Appendix: Uhrig pulse timing against mains pickup in a singlet-triplet qubit

PROBLEM

A model double dot in silicon holds a qubit in the two-electron states S and T₀. With σz = |T₀⟩⟨T₀| − |S⟩⟨S|, its Hamiltonian between pulses is H = J(t) σz/2, where J is the exchange splitting; a difference in Zeeman energy between the dots is left out of the model. Mains pickup modulates the detuning energy ε, and J follows linearly:

J(t) = J₀ + s a cos(ωt + χ), ω = 2πf.

The data are

• mains frequency f = 50 Hz, hence a period of 20 ms;
• duration of the sequence T = 0.2 ms;
• assumed pickup amplitude in detuning energy a = 0.005 meV;
• assumed slope s = dJ/dε = 0.01 (energy per energy, so without a unit);
• largest tolerated phase error φmax = 0.05 rad.

J₀ is constant. The mains phase χ at the start of the sequence is unknown and may take any value. The N pulses are ideal: each is an instantaneous rotation by π about the x axis, at the Uhrig times

t_j = T sin²(πj/(2N + 2)), j = 1 to N.

(a) Show which moments of the switching function vanish, and find the lowest power of ω in the squared phase filter.

(b) Find the smallest N that keeps the phase error from the pickup within φmax for every χ, and give the pulse times.

(c) Find the largest phase error if the same number of pulses is placed at the centres of N equal intervals.

SOLUTION

1. Phase and filter

A π pulse about x reverses the sign of σz. Moving all pulses to the left in the time-ordered product therefore gives

U = X^N exp(−iφσz/2), φ = (1/ħ) ∫₀ᵀ y(t) J(t) dt,

where X is one pulse. The switching function y(t) equals (−1)^j between t_j and t_(j+1), with t₀ = 0 and t_(N+1) = T. The factor X^N is known, so the unknown part of the evolution lies in φ.

Define the phase filter and the moments by

Y(ω) = ∫₀ᵀ y(t) exp(iωt) dt, M_k = ∫₀ᵀ t^k y(t) dt.

The pickup contributes φ = (sa/ħ) Re[exp(iχ) Y(ω)]. As χ runs through a full turn, the largest magnitude of this phase is

Φ = (sa/ħ) |Y(ω)|.  (1)

2. Part (a): the moments

Substitute t = T sin²(θ/2) = (T/2)(1 − cos θ), with θ from 0 to π. The pulses then lie at θ_j = πj/(N + 1), which are equally spaced, and y becomes the sign of sin((N + 1)θ). Its Fourier series is

y = (4/π) Σ sin(m(N + 1)θ)/m, summed over m = 1, 3, 5, …

Since dt = (T/2) sin θ dθ, the moments are

M_k = (T/2)^(k+1) ∫₀^π y (1 − cos θ)^k sin θ dθ.

The factor (1 − cos θ)^k sin θ is a combination of sin θ, sin 2θ, …, sin((k + 1)θ). The lowest harmonic in y is sin((N + 1)θ). The series converges in mean square, so it may be integrated term by term, and orthogonality of the sines on 0 to π gives

M_k = 0 for k = 0, 1, …, N − 1.  (2)

For k = N, the term m = 1 alone contributes. The coefficient of sin((N + 1)θ) in (1 − cos θ)^N sin θ comes from (−cos θ)^N sin θ and equals (−1)^N/2^N. With ∫₀^π sin²((N + 1)θ) dθ = π/2,

M_N = (T/2)^(N+1) · (4/π) · (−1)^N/2^N · π/2 = (−1)^N T^(N+1)/4^N.  (3)

Expanding the exponential in Y gives Y(ω) = Σ (iω)^k M_k/k!. By (2) and (3) its first nonzero term has k = N, so that

|Y(ω)|² = T² (ωT/4)^(2N)/(N!)² + higher powers of ω.  (4)

The squared phase filter |Y|² thus starts as ω^(2N). In the other convention, where the filter function is ω²|Y|², the same result reads ω^(2N+2).

The vanishing of M₀ for N ≥ 1 also removes the phase from the constant J₀.

3. Part (b): the number of pulses

The modulation amplitude of J is

sa = 0.01 × 0.005 meV = 5.00 × 10⁻⁵ meV.

Without pulses, a constant shift of this size would produce the phase

G = saT/ħ = 1.52 × 10⁴ rad.

The dimensionless frequency is

ωT = 2π × 50 s⁻¹ × 2.00 × 10⁻⁴ s = 0.0628.

For small N the integral Y can be written in closed form by measuring time from T/2, which changes Y by a phase factor and leaves |Y| as it is. About T/2 the switching function is even for even N and odd for odd N, so a cosine or a sine integral remains:

N = 0: |Y| = (2/ω) |sin(ωT/2)|
N = 1: |Y| = (4/ω) sin²(ωT/4)
N = 2: |Y| = (8/ω) |sin(ωT/4)| sin²(ωT/8)
N = 3: |Y| = (2/ω) |1 − 2 cos(ωT/(2√2)) + cos(ωT/2)|

For N = 2 the pulses lie at T/4 and 3T/4. For N = 3 they lie at T/2 and at T/2 ± T/(2√2). Inserting each |Y| in (1) gives the largest phase error:

N = 0: Φ = 1.52 × 10⁴ rad
N = 1: Φ = 239 rad
N = 2: Φ = 1.87 rad
N = 3: Φ = 0.00981 rad

The first three values exceed φmax = 0.05 rad, and the fourth lies below it. The smallest number of pulses is N = 3.

The leading term (4) gives for N = 3

Φ ≈ (saT/ħ)(ωT/4)³/3! = 1.52 × 10⁴ rad × (0.0157)³/6 = 0.00981 rad,

which confirms the closed form. The pulse times are

t₁ = T sin²(π/8) = 0.02929 ms
t₂ = T sin²(π/4) = 0.1000 ms
t₃ = T sin²(3π/8) = 0.1707 ms

In terms of the pickup, the sequence cancels the constant, linear and quadratic parts of the Taylor series of cos(ωt + χ) in t. The phase error starts with the cubic part.

4. Part (c): pulses at the centres of equal intervals

Three such pulses lie at T/6, T/2 and 5T/6, that is, at

0.03333 ms, 0.1000 ms and 0.1667 ms.

The outer pulses are now a time T/3 from the centre, instead of T/(2√2). The sine integral becomes

|Y| = (2/ω) |1 − 2 cos(ωT/3) + cos(ωT/2)|,

and (1) gives

Φ = 26.5 rad.

This is 2700 times the Uhrig value for the same T and the same number of pulses. The cause is the first moment. The zeroth moment vanishes for both timings, but the equal intervals leave

M₁ = −T²/36,

so |Y| starts as ωT²/36, linear in ω. The Uhrig times move the outer pulses away from the centre by T/(2√2) − T/3 = 0.00404 ms each. This shift makes M₁ vanish, and M₂ vanishes with it by (2).

The plot below shows the largest phase error Φ against the pickup frequency, with T = 0.2 ms, a = 0.005 meV and s = 0.01 held fixed. At low frequency the Uhrig curves rise as ω^N, whereas three pulses at the centres of equal intervals give only a linear rise, parallel to the curve for a single pulse. At the mains frequency only the curve for three Uhrig pulses lies below φmax.

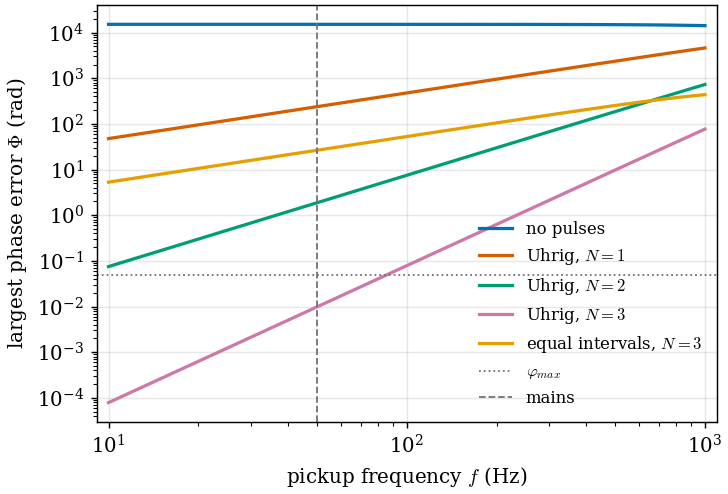

RESULT

For the model parameters stated, three Uhrig pulses limit the phase error from the pickup to 0.00981 rad for every mains phase χ. Two Uhrig pulses allow up to 1.87 rad, and three pulses at the centres of equal intervals allow up to 26.5 rad.